A photon of energy $\omega$ and momentum $k=\omega/c$ knocks an electron out of an atom at rest. I'd like to know how steeply the momentum density of the bound electron fell off. Write it as $(q^2+2I)^{-n}$, with $q$ the momentum and $I$ the binding energy, in atomic units. The mean momentum of the freed electron along the beam, $\langle p_z\rangle$, will give us $n$.

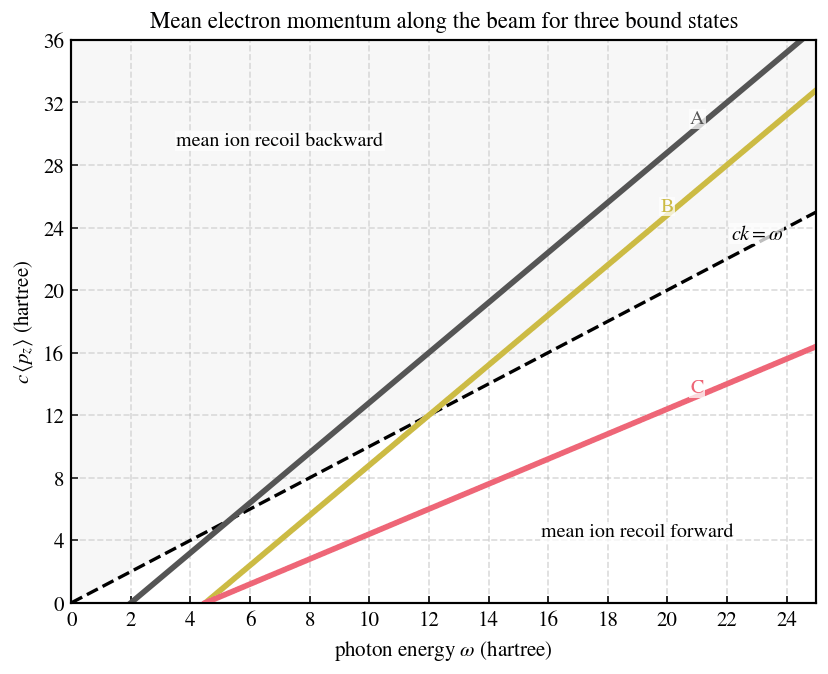

Forward emission draws on smaller initial momenta, so a steeper density pushes the mean forward. For these three states, nonrelativistically and to first order in $1/c$,

$$c\langle p_z\rangle=\tfrac{2n}{5}(\omega-I).$$

The foot of each line gives $I$, the tilt gives $n$.

Follow yellow B from its foot at 4.5 up to the dashed line at 12. Slope: $12/7.5=1.6$, so $n=4$, a hydrogen-like 1s state. Grey A runs parallel: weaker binding, same $n$.

Now C, a model electron held by a zero-range potential. It shares B's foot. Compare their heights at $\omega=22$ and scale B's $n$ by that ratio.

Could C meet the dashed line farther right? That takes a slope above 1, hence $n>5/2$. Your $n$ falls short, so within this approximation no harder photon will make C's ion recoil backward on average.